# Closed-shell spin adaptation of the second-order F12 energy and the SP coefficients

**Problem.** For a closed-shell reference, (a) reduce the explicitly correlated part of the second-order energy to singlet and triplet pair energies, (b) rewrite it as a sum over ordered pairs of spatial orbitals, (c) fix the amplitudes by the s- and p-wave cusp conditions (the SP ansatz), (d) find the resulting energy coefficients, and (e) evaluate the energy for a model of H₂O with four valence orbitals.

## Premises and notation

Atomic units are used, and orbitals and amplitudes are real. The indices $i,j,k,l,m,n$ label the $N$ active, doubly occupied, orthonormal spatial orbitals. We write $|ij\rangle=\phi_i(\mathbf r_1)\phi_j(\mathbf r_2)$ and $g=1/r_{12}$.

**Premise 1.** The occupied and virtual orbitals of the finite basis are eigenfunctions of the spin-free Fock operator $\hat F$, with eigenvalues $\epsilon$ (generalised and extended Brillouin conditions). Hence $\hat F$ commutes with the projector $\hat O$ on all occupied orbitals and with the projector $\hat W$ on the virtual orbitals. It then also commutes with

$$\hat Q=(1-\hat O_1)(1-\hat O_2)(1-\hat W_1\hat W_2).$$

**Premise 2.** The second-order energy is given by the Hylleraas functional, a sum over pairs of active spin orbitals $I<J$ with spatial parts $i,j$:

$$E^{(2)}=\sum_{I<J}\Big[2\langle U_{IJ}|g|IJ\rangle+\langle U_{IJ}|\hat H_{ij}|U_{IJ}\rangle\Big],\qquad \hat H_{ij}=\hat F_1+\hat F_2-\epsilon_i-\epsilon_j. \tag{1}$$

Here $|IJ\rangle$ is a normalised two-electron determinant. The antisymmetric pair function $U_{IJ}$ has a conventional part in the range of $\hat W_1\hat W_2$ and an explicitly correlated part in the range of $\hat Q$.

**Premise 3.** The explicitly correlated part is $\hat Qf\hat C|IJ\rangle$. The correlation factor $f(r_{12})$ is a smooth function of $r_{12}$ with $f'(0)=1$. The spin-free operator $\hat C$ acts within the active products:

$$\hat C|ij\rangle=\sum_{kl}c^{ij}_{kl}|kl\rangle,\qquad c^{ij}_{kl}=c^{ji}_{lk}.$$

Let $\hat P$ exchange the spatial coordinates of the electrons, so that $\hat P|ij\rangle=|ji\rangle$ and $\hat P^2=1$. The amplitude symmetry states that $\hat C$ commutes with $\hat P$. So do $g$, $f$, $\hat Q$ and $\hat H_{ij}$, which are symmetric in the two electrons, and the pair function is therefore antisymmetric as required.

The intermediates are defined by

$$V^{ij}_{kl}=\langle kl|f\hat Qg|ij\rangle,\qquad X_{kl,mn}=\langle kl|f\hat Qf|mn\rangle,$$

$$B^{(ij)}_{kl,mn}=\langle kl|f\hat Q\hat H_{ij}\hat Qf|mn\rangle=\langle kl|f\hat Q(\hat F_1+\hat F_2)\hat Qf|mn\rangle-(\epsilon_i+\epsilon_j)X_{kl,mn}.$$

Thus $B$ includes the $X$ term. Inserting $\hat P^2=1$ and using $\hat H_{ij}=\hat H_{ji}$ gives

$$V^{ij}_{kl}=V^{ji}_{lk},\qquad B^{(ij)}_{kl,mn}=B^{(ij)}_{lk,nm}=B^{(ji)}_{kl,mn}. \tag{2}$$

## (a) Singlet and triplet pair energies

**Step 1. Separate the F12 energy.** By Premise 1, $\hat Q\hat H_{ij}\hat W_1\hat W_2=\hat H_{ij}\hat Q\hat W_1\hat W_2=0$. The cross terms between the two parts of $U_{IJ}$ vanish, and (1) splits into the conventional functional plus

$$E_{\rm F12}=\sum_{I<J}\langle IJ|\hat M_{ij}|IJ\rangle,\qquad \hat M_{ij}=2\hat C^\dagger f\hat Qg+\hat C^\dagger f\hat Q\hat H_{ij}\hat Qf\hat C. \tag{3}$$

The operator $\hat M_{ij}=\hat M_{ji}$ is spin-free and commutes with $\hat P$.

**Step 2. Couple the spins.** Introduce the normalised spatial functions

$$|ij,\pm\rangle=\frac{|ij\rangle\pm|ji\rangle}{\sqrt{2(1+\delta_{ij})}},$$

with $i\le j$ for the upper sign and $i<j$ for the lower. Let $\sigma=(\alpha\beta-\beta\alpha)/\sqrt2$ be the singlet spin function and $\tau=(\alpha\beta+\beta\alpha)/\sqrt2$ the triplet function with zero projection. For $i<j$, expanding the four determinants gives

$$|i\alpha\,j\alpha\rangle=|ij,-\rangle\,\alpha\alpha,\qquad |i\beta\,j\beta\rangle=|ij,-\rangle\,\beta\beta,$$

$$|i\alpha\,j\beta\rangle=\frac{|ij,-\rangle\,\tau+|ij,+\rangle\,\sigma}{\sqrt2},\qquad |i\beta\,j\alpha\rangle=\frac{|ij,-\rangle\,\tau-|ij,+\rangle\,\sigma}{\sqrt2}.$$

For $i=j$ there is one determinant, $|i\alpha\,i\beta\rangle=|ii,+\rangle\,\sigma$.

**Step 3. Sum over spin.** Define the singlet ($+$) and triplet ($-$) pair energies

$$e^\pm_{ij}=\langle ij,\pm|\hat M_{ij}|ij,\pm\rangle.$$

The four spin functions are orthonormal and $\hat M_{ij}$ does not act on them, so singlet–triplet cross terms vanish. For $i<j$, each same-spin determinant contributes $e^-_{ij}$ and each opposite-spin determinant contributes $\tfrac12(e^+_{ij}+e^-_{ij})$. The four add up to $e^+_{ij}+3e^-_{ij}$. A diagonal pair contributes $e^+_{ii}$. Therefore

$$\boxed{E_{\rm F12}=\sum_{i\le j}e^+_{ij}+3\sum_{i<j}e^-_{ij}} \tag{4}$$

## (b) Sum over ordered pairs

**Step 4. Introduce direct and exchange elements.** Put $D_{ij}=\langle ij|\hat M_{ij}|ij\rangle$ and $K_{ij}=\langle ji|\hat M_{ij}|ij\rangle$. Because $\hat M_{ij}$ commutes with $\hat P$, we have $\langle ji|\hat M_{ij}|ji\rangle=D_{ij}$ and $\langle ij|\hat M_{ij}|ji\rangle=K_{ij}$. Both quantities are thus symmetric in $i,j$, and

$$e^+_{ij}=\frac{D_{ij}+K_{ij}}{1+\delta_{ij}},\qquad e^-_{ij}=D_{ij}-K_{ij}.$$

For $i<j$ this gives $e^+_{ij}+3e^-_{ij}=2(2D_{ij}-K_{ij})$, which is shared equally between the orders $(i,j)$ and $(j,i)$. For $i=j$ we have $K_{ii}=D_{ii}$, so $e^+_{ii}=2D_{ii}-K_{ii}$. Equation (4) becomes an unrestricted sum:

$$E_{\rm F12}=\sum_{ij}(2D_{ij}-K_{ij})=\sum_{ij}\big(2\langle ij|-\langle ji|\big)\hat M_{ij}|ij\rangle.$$

**Step 5. Insert the amplitudes.** The leftmost factor of $\hat M_{ij}$ is $\hat C^\dagger$, and

$$\big(2\langle ij|-\langle ji|\big)\hat C^\dagger=\sum_{kl}\tilde c^{\,ij}_{kl}\langle kl|,\qquad \tilde c^{\,ij}_{kl}=2c^{ij}_{kl}-c^{ji}_{kl}.$$

The remaining factors in (3) produce $V$ and $B$:

$$\boxed{E_{\rm F12}=2\sum_{ij}\sum_{kl}\tilde c^{\,ij}_{kl}V^{ij}_{kl}+\sum_{ij}\sum_{kl}\sum_{mn}\tilde c^{\,ij}_{kl}B^{(ij)}_{kl,mn}\,c^{ij}_{mn}} \tag{5}$$

No stationarity condition has been used, so (5) holds for any amplitudes that satisfy Premise 3.

## (c) Amplitudes from the cusp conditions

**Step 6. Cancel the Coulomb singularity.** Let $\varphi=|ij,\pm\rangle$, and let $u$ be the spatial part of its pair function in the range of $\hat Q$. Free variation of (1) within that range gives

$$\hat H_{ij}u+\hat Qg\varphi=0.$$

We insert $u=c\,\hat Qf\varphi$ and require the leading term at coalescence to vanish. Since $\hat Q\varphi=0$, the constant $f(0)$ drops out, and $f$ may be replaced by $r+O(r^2)$, where $\mathbf r=\mathbf r_1-\mathbf r_2$. With $\mathbf R=(\mathbf r_1+\mathbf r_2)/2$, the kinetic energy is $-\nabla_r^2-\tfrac14\nabla_R^2$.

**Premise 4.** The orbitals are smooth at the point of coalescence. For a leading term $r^\ell Y_{\ell\mu}$ of $\varphi$, with $Y_{\ell\mu}$ a spherical harmonic, neither the Fock potentials nor the terms subtracted by $\hat Q$ contribute to $r^{\ell-1}Y_{\ell\mu}$.

The radial Laplacian gives

$$\nabla_r^2\big(r^{\ell+1}Y_{\ell\mu}\big)=\big[(\ell+1)(\ell+2)-\ell(\ell+1)\big]r^{\ell-1}Y_{\ell\mu}=2(\ell+1)\,r^{\ell-1}Y_{\ell\mu}.$$

The Coulomb term contributes $r^{\ell-1}Y_{\ell\mu}$. Cancellation requires $1-2(\ell+1)c=0$, that is,

$$c=\frac1{2(\ell+1)}.$$

The operator $\hat P$ reverses $\mathbf r$. A singlet spatial function is therefore even in $\mathbf r$, and its lowest possible Taylor term is the s wave, $\ell=0$. A triplet function is odd, and its lowest possible term is the p wave, $\ell=1$. The SP ansatz assigns the corresponding values $c_+=\tfrac12$ and $c_-=\tfrac14$ to all singlet and triplet pairs.

**Step 7. Return to orbital products.** The projectors on even and odd functions are $(1\pm\hat P)/2$, so

$$\hat C=\frac12\,\frac{1+\hat P}2+\frac14\,\frac{1-\hat P}2=\frac38+\frac18\hat P.$$

The amplitudes and their combinations $\tilde c$ follow:

$$c^{ij}_{kl}=\tfrac38\delta_{ik}\delta_{jl}+\tfrac18\delta_{il}\delta_{jk},\qquad \tilde c^{\,ij}_{kl}=\tfrac58\delta_{ik}\delta_{jl}-\tfrac18\delta_{il}\delta_{jk}. \tag{6}$$

For $i=j$ the two Kronecker terms add, giving $c^{ii}_{ii}=\tilde c^{\,ii}_{ii}=\tfrac12$.

## (d) The SP energy

**Step 8. Collect the coefficients.** Abbreviate the direct and exchange elements as

$$V^{\rm d}_{ij}=V^{ij}_{ij},\qquad V^{\rm x}_{ij}=V^{ij}_{ji},\qquad B^{\rm d}_{ij}=B^{(ij)}_{ij,ij},\qquad B^{\rm x}_{ij}=B^{(ij)}_{ij,ji}.$$

With (6), the linear term of (5) for one ordered pair is $2\big(\tfrac58V^{\rm d}_{ij}-\tfrac18V^{\rm x}_{ij}\big)$. The quadratic term is

$$\tfrac{15}{64}B^{(ij)}_{ij,ij}+\tfrac5{64}B^{(ij)}_{ij,ji}-\tfrac3{64}B^{(ij)}_{ji,ij}-\tfrac1{64}B^{(ij)}_{ji,ji}=\tfrac{14}{64}B^{\rm d}_{ij}+\tfrac2{64}B^{\rm x}_{ij},$$

where (2) was used. Under Premises 1–4, therefore,

$$\boxed{E_{\rm SP}=\sum_{ij}\Big[\tfrac54V^{\rm d}_{ij}-\tfrac14V^{\rm x}_{ij}+\tfrac7{32}B^{\rm d}_{ij}+\tfrac1{32}B^{\rm x}_{ij}\Big]} \tag{7}$$

The sum runs over all $N^2$ ordered pairs, including $i=j$.

**Step 9. Check against the spin-adapted form.** Define

$$V^\pm_{ij}=\frac{V^{\rm d}_{ij}\pm V^{\rm x}_{ij}}{1+\delta_{ij}},\qquad B^\pm_{ij}=\frac{B^{\rm d}_{ij}\pm B^{\rm x}_{ij}}{1+\delta_{ij}}.$$

When $\hat C|ij,\pm\rangle=c_\pm|ij,\pm\rangle$, equation (3) gives $e^\pm_{ij}=2c_\pm V^\pm_{ij}+c_\pm^2B^\pm_{ij}$. The SP values yield

$$e^+_{ij}=V^+_{ij}+\tfrac14B^+_{ij},\qquad e^-_{ij}=\tfrac12V^-_{ij}+\tfrac1{16}B^-_{ij}. \tag{8}$$

For $i<j$,

$$e^+_{ij}+3e^-_{ij}=\tfrac52V^{\rm d}_{ij}-\tfrac12V^{\rm x}_{ij}+\tfrac7{16}B^{\rm d}_{ij}+\tfrac1{16}B^{\rm x}_{ij},$$

which is twice the bracket in (7). For $i=j$ both forms give $V^{\rm d}_{ii}+\tfrac14B^{\rm d}_{ii}$.

**Step 10. Compare with optimised amplitudes.** For any one spin-adapted pair with $B^\pm>0$, completing the square gives

$$e^\pm=-\frac{(V^\pm)^2}{B^\pm}+B^\pm\Big(c_\pm+\frac{V^\pm}{B^\pm}\Big)^2. \tag{9}$$

The minimum lies at $c_\pm=-V^\pm/B^\pm$. If all $B^\pm_{ij}$ are positive, $E_{\rm SP}$ is thus an upper bound to the energy obtained by optimising one amplitude per spin-adapted pair.

## (e) Numerical illustration: a four-orbital model of H₂O

The ten electrons of H₂O fill five orbitals. Freezing one core orbital leaves $N=4$, with 10 singlet pairs and 6 triplet pairs. Counting each triplet three times gives 28, the number of pairs of eight spin orbitals.

The model treats orbitals 2, 3 and 4 as equivalent, so the pairs fall into four classes. All matrix elements in the table are assumed round parameters in millihartree ($\mathrm mE_{\rm h}$), and the resulting energies belong to the model.

| Class | Pairs with $i\le j$ | $V^{\rm d}$ | $V^{\rm x}$ | $B^{\rm d}$ | $B^{\rm x}$ |
|---|---|---|---|---|---|
| A | $(1, 1)$ | −8 | −8 | 18 | 18 |
| B | $(2, 2)$, $(3, 3)$, $(4, 4)$ | −12 | −12 | 22 | 22 |
| C | $(1, 2)$, $(1, 3)$, $(1, 4)$ | −6 | −4 | 15 | 6 |
| D | $(2, 3)$, $(2, 4)$, $(3, 4)$ | −7 | −3 | 16 | 2 |

All $B^\pm$ formed from these entries are positive. Equation (8) gives the energy per pair in $\mathrm mE_{\rm h}$, and (9) gives the optimal amplitudes:

| Class | $e^+$ | $e^-$ | $-V^+/B^+$ | $-V^-/B^-$ |
|---|---|---|---|---|
| A | -3.5000 | none | 0.444 | none |
| B | -6.5000 | none | 0.545 | none |
| C | -4.7500 | -0.4375 | 0.476 | 0.222 |
| D | -5.5000 | -1.1250 | 0.556 | 0.286 |

**Spin-adapted sum (4).** The ten singlet pairs contribute -53.7500 $\mathrm mE_{\rm h}$. The six triplet pairs, with their factor 3, contribute -14.0625 $\mathrm mE_{\rm h}$. The total is -67.8125 $\mathrm mE_{\rm h}$.

**Ordered-pair sum (7).** Among the 16 ordered pairs, classes A to D occur 1, 3, 6 and 6 times. In $\mathrm mE_{\rm h}$:

| Element | Sum over $ij$ | Coefficient | Contribution |
|---|---|---|---|
| $V^{\rm d}$ | -122.0 | $5/4$ | -152.5000 |
| $V^{\rm x}$ | -86.0 | $-1/4$ | 21.5000 |
| $B^{\rm d}$ | 270.0 | $7/32$ | 59.0625 |
| $B^{\rm x}$ | 132.0 | $1/32$ | 4.1250 |

The four contributions add up to $E_{\rm SP}$ = **-67.8125** $\mathrm mE_{\rm h}$, in agreement with the spin-adapted sum.

Optimising one amplitude per spin-adapted pair by (9) gives -68.43 $\mathrm mE_{\rm h}$. The SP energy of the model lies 0.62 $\mathrm mE_{\rm h}$ above this minimum and recovers 99.1 % of it.

The amplitude $c$ in the figure is shared either by all singlet pairs, with the triplets held at $c_-=1/4$, or by all triplet pairs, with the singlets held at $c_+=1/2$. The model energy $E_{\rm F12}$ is a parabola in each case, with its minimum at $c_+$ = 0.517 or $c_-$ = 0.261, close to the s- and p-wave cusp values marked by the vertical lines. Both minima lie just above the horizontal line at -68.43 $\mathrm mE_{\rm h}$, the energy with one optimised amplitude per spin-adapted pair.

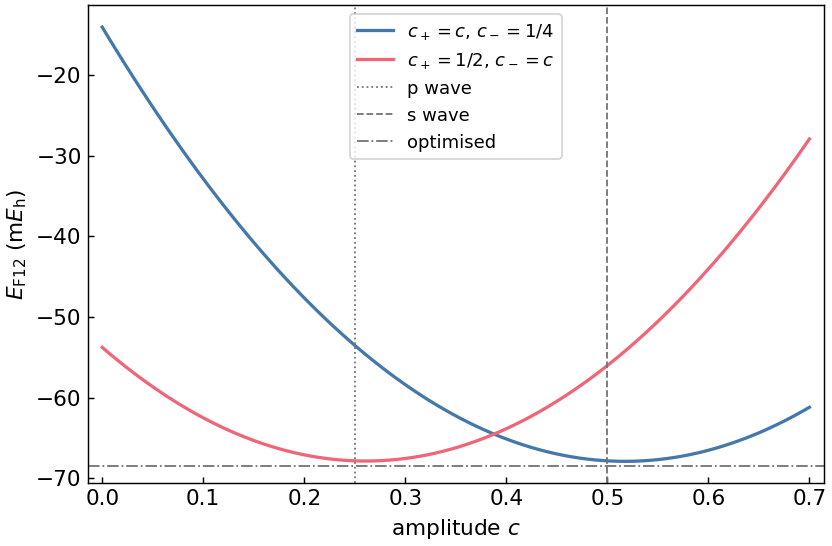

